# Does the infrared photon have to be exchanged far from the core?

**The result I start from.** Conventions first: atomic units ($\hbar=m_e=e=1$) in the algebra, time factor $e^{-i\Omega t}$. Two neighbouring odd harmonics carry spectral phases $\phi_<$ and $\phi_>$. The IR field is $F_0\cos\omega(t-\tau)$, so positive $\tau$ means a later IR field. The sideband between the harmonics is reached from the lower one by absorbing an IR photon (path a) and from the upper one by emitting one (path e). Let $\theta_a,\theta_e$ be the phases of the two-photon amplitudes $M_a,M_e$. Then

$$S=A+B\cos(2\omega\tau-\varphi),\qquad \varphi=(\phi_>-\phi_<)+(\theta_e-\theta_a).$$

The first bracket over $2\omega$ is the XUV group delay $\tau_{\rm XUV}$. The second over $2\omega$ is the atomic delay, usually split as $\tau_W+\tau_{cc}$. For detachment, where the core left behind is neutral, the rule says $\tau_{cc}=0$. I want to know what that zero rests on.

## Where the assumption enters

After the XUV step the electron is an outgoing p wave of momentum $\kappa$, with $\kappa^2=k^2\mp2\omega$ for paths a and e, where $k$ is the final momentum. Far out, without a Coulomb tail, its radial function is proportional to $e^{i[\kappa r+\eta_1(\kappa)]}$. The final standing wave is $\sin(kr-L\pi/2+\delta_L)$, and the IR field couples the two through $r$. Now comes the assumption: **the IR photon is exchanged far outside the core**. It lets me use the asymptotic waves at all $r$ and keep the slowly oscillating product alone:

$$\int_0^\infty r\,e^{i(\kappa-k)r}\,dr=-\frac{1}{(\kappa-k)^2},$$

understood with a vanishing damping factor. This has the same sign for $\kappa<k$ and $\kappa>k$. If the real XUV dipole factor also has the same sign on both paths, every phase except $\eta_1(\kappa)$ is common to them, and

$$\theta_e-\theta_a=\eta_1(\kappa_e)-\eta_1(\kappa_a).$$

For $\eta_1$ linear in energy over the window this is $2\omega\tau_W$, and nothing is left for $\tau_{cc}$.

What I dropped: the fast product $e^{i(\kappa+k)r}$, the true waves at small $r$, and the time ordering in which the IR photon acts first.

## A model in which I can put everything back

I treat H⁻ as one active electron bound by a contact potential at the origin, with binding energy $\varepsilon=\kappa_0^2/2$. The other electron is frozen and there is no force at $r>0$. Then

- the bound state is proportional to $e^{-\kappa_0r}/r$;
- the s continuum is $\sin(kr+\delta_0)$ with $\tan\delta_0=-k/\kappa_0$;
- p and d waves are free, so $\eta_1=0$ and $\tau_W=0$.

The rule therefore predicts zero atomic delay, and whatever I find is the correction.

Both fields are polarised along $z$. I use the velocity form, to first order in each field. Let $D_1=2\Omega$ be twice the XUV photon energy and $D_2=\pm2\omega$ twice the IR energy gained. The intermediate momenta obey $\kappa_j^2=D_j-\kappa_0^2$, and energy conservation reads $D_1+D_2=k^2+\kappa_0^2$. I take $\omega<\varepsilon$, so that the IR-first intermediate state is closed: $\kappa_2=i\lambda$ with $\lambda=\sqrt{\kappa_0^2-D_2}$.

In momentum space the twice-acted state is proportional to $q_z^2/[(\kappa_j^2-q^2)(q^2+\kappa_0^2)]$. I split $q_z^2=q^2(\tfrac13+\tfrac23P_2)$ and use

$$\frac{q^2}{(\kappa_j^2-q^2)(q^2+\kappa_0^2)}=-\frac1{D_j}\left[\frac{\kappa_j^2}{q^2-\kappa_j^2}+\frac{\kappa_0^2}{q^2+\kappa_0^2}\right].$$

Back in position space, with outgoing waves, $r$ times the s part is proportional to $-[\kappa_j^2e^{i\kappa_jr}+\kappa_0^2e^{-\kappa_0r}]/D_j$. The overlap I need is

$$\int_0^\infty\sin(kr+\delta_0)\,e^{-pr}dr=\frac{k}{\sqrt{k^2+\kappa_0^2}}\;\frac{\kappa_0-p}{k^2+p^2}.$$

At $p=\kappa_0$ it vanishes: bound and continuum s states are orthogonal. At $p=-i\kappa_j$, with the damping going to zero where needed, the denominator is $k^2-\kappa_j^2$, which equals the *other* $D$. So the two time orderings share one denominator:

$$M_s\propto-\frac{N}{D_1D_2},\qquad N=\kappa_0(k^2-\kappa_0^2)+\lambda^3+i\kappa_1^3 .$$

One sign needs care. The vector potential is $-(F_0/\omega)\sin\omega(t-\tau)$, and its absorbing and emitting parts have opposite signs. That cancels the sign of $D_2$, so $\theta=\arg N$ on both paths with no stray $\pi$.

**Check in length form.** The radial equation $w_j''-2w_j/r^2+\kappa_j^2w_j=2re^{-\kappa_0r}$ has the regular outgoing (or decaying) solution

$$w_j=\frac4{D_j^2}\left[\left(\frac{D_jr}2+\kappa_0+\frac1r\right)e^{-\kappa_0r}+\left(i\kappa_j-\frac1r\right)e^{i\kappa_jr}\right].$$

Integrating $\sin(kr+\delta_0)\,r\,(w_1+w_2)$ gives $8kN/[\sqrt{k^2+\kappa_0^2}\,(D_1D_2)^2]$: the same $N$, with a positive prefactor.

**The d wave.** Its final state is free, so I evaluate the momentum-space expression at $q=k$. The two orderings add to $-k^2/(D_1D_2)$, which is real apart from path-independent factors. The d channel has zero atomic delay in this model, as the rule says. The correction sits in the s channel, where the final electron is scattered by the core.

## The first correction

I expand $N$ in $D_2$, using $\kappa_1^2=k^2-D_2$:

$$N=\left(k^2-\tfrac32D_2\right)(\kappa_0+ik)+\tfrac38D_2^2\left(\frac1{\kappa_0}+\frac ik\right)+\tfrac1{16}D_2^3\left(\frac1{\kappa_0^3}+\frac i{k^3}\right)+\dots$$

The zeroth and first orders share the complex factor $\kappa_0+ik$. Hence $\arg N$ has no linear term. The quadratic term is the same for $D_2=+2\omega$ and $D_2=-2\omega$ and cancels in the difference. The cubic coefficient of $\arg N$ collects the quadratic term times $3D_2/(2k^2)$, plus the cubic term itself:

$$\frac{(\kappa_0^2-k^2)(k^2+10\kappa_0^2)}{16\,k^5\kappa_0^3\,(k^2+\kappa_0^2)} .$$

Multiplying by $(-2\omega)^3-(2\omega)^3=-16\omega^3$, dividing by $2\omega$, and restoring $\hbar$ with $E=\hbar^2k^2/2m_e$:

$$\boxed{\;\tau_s\simeq\hbar\,\frac{(\hbar\omega)^2\,(E-\varepsilon)(E+10\varepsilon)}{16\,E^{5/2}\,\varepsilon^{3/2}\,(E+\varepsilon)}\;}$$

So the zero in the rule survives to first order in $\omega$ in the phase, and the delay correction starts at $\omega^2$. It is negative for $E<\varepsilon$, changes sign at $E=\varepsilon$, and for $E\gg\varepsilon$ tends to $\hbar(\hbar\omega)^2/[16(E\varepsilon)^{3/2}]$.

A warning to myself: in velocity form the XUV-first term alone has phase $\arctan(\kappa_1/\kappa_0)$. Stopping there would give a delay that tends to $\hbar\sqrt{\varepsilon}/[2\sqrt E(E+\varepsilon)]$, not to zero, as $\omega\to0$. The IR-first term removes it.

## How large it is for the H⁻ model

I assume a binding energy of 0.75 eV and choose an IR photon energy of 0.3 eV, which respects $\omega<\varepsilon$. Sideband $n$ lies at $E=n\hbar\omega-\varepsilon$. With $x=\hbar\omega/\varepsilon$ and $y=E/\varepsilon$, the unexpanded phases are

$$\theta_{a,e}=\arg\left[y-1+(1\mp x)^{3/2}+i(y\mp x)^{3/2}\right],\qquad \tau_s=\frac{\theta_e-\theta_a}{2\omega},$$

with the upper sign for path a.

| Sideband $n$ | $E$ (eV) | $\tau_s$, unexpanded (as) | $\tau_s$, boxed formula (as) |
|---|---|---|---|
| 4 | 0.450 | −298 | −83.4 |
| 6 | 1.05 | 8.33 | 7.19 |
| 8 | 1.65 | 5.97 | 5.59 |

At sideband 8 the first correction reproduces the unexpanded value to within a tenth. The corresponding shift of the sideband phase is 5.44 mrad. The false delay from the XUV-first term alone, in its small-$\omega$ form, would have been 92.5 as, more than ten times the true one.

At sideband 4 the expansion is no longer a usable estimate: the unexpanded delay is more than three times the boxed one. There the lower path passes only 0.150 eV above threshold, so $\hbar\omega/E$ is not small. The sign is still right.

Expanding $\arg N$ to third order in $D_2$ gave the boxed formula, which is plotted here with the unexpanded $\tau_s$ against $E$, for a fixed binding energy of 0.75 eV and IR photon energy of 0.3 eV. Both curves cross zero at $E=\varepsilon$; above it they stay close together, while towards low $E$ the unexpanded delay falls away much more steeply. The energy axis starts above sideband 4, whose large negative delay would flatten the rest.

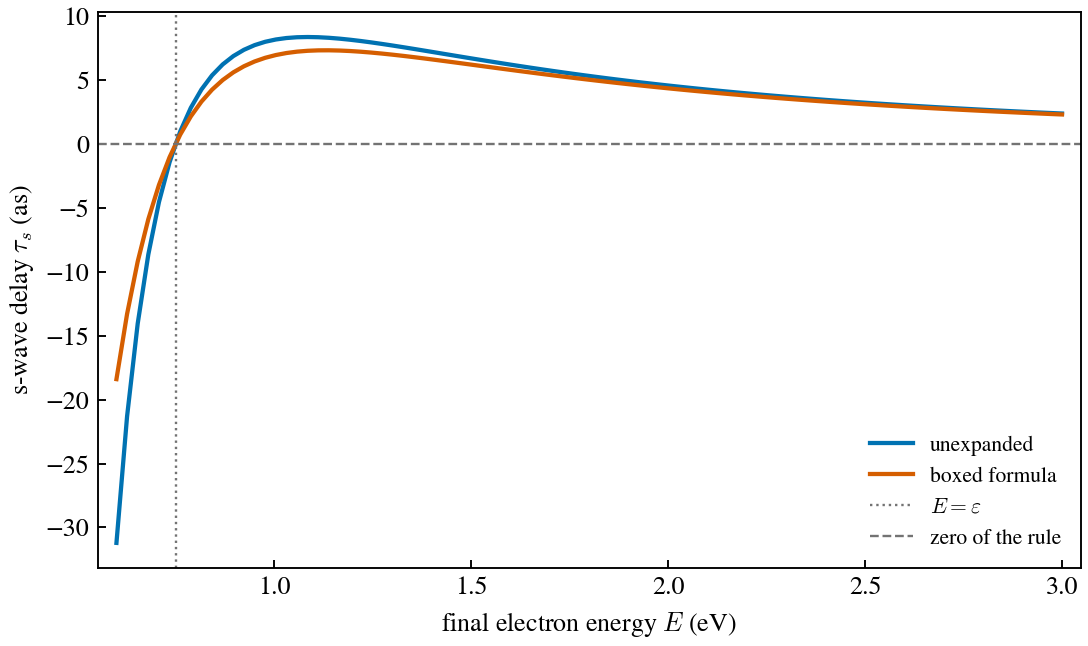

**If I collect all angles.** The s and d waves then add without cross terms. Relative to a free final state, the s amplitude on each path is $\sigma=e^{i\delta_0}N/(k^2\sqrt{k^2+\kappa_0^2})$, which tends to 1 as $\omega\to0$. The angular amplitude is $\tfrac13\sigma+\tfrac23P_2$, so the oscillating part of the signal carries the phase of

$$\tfrac19\,\sigma_e\sigma_a^*+\tfrac4{45}.$$

To leading order the s wave has weight $5/9$, and the angle-integrated delay is $\tfrac59\tau_s$. At sideband 8 this gives 3.11 as, against 3.26 as with the unexpanded amplitudes.

**What I take away.** In this model the rule gives zero for the atomic delay, so the correction is the entire atomic delay. It appears only in the s channel, where the core scatters the final wave, and I calculated it with both time orderings. The premises were a contact potential, one active electron, parallel linear polarisations, monochromatic fields to first order each, $\hbar\omega<\varepsilon$, and an open lower path, $E>\hbar\omega$. The boxed formula further needs $\hbar\omega$ small against both $\varepsilon$ and $E$.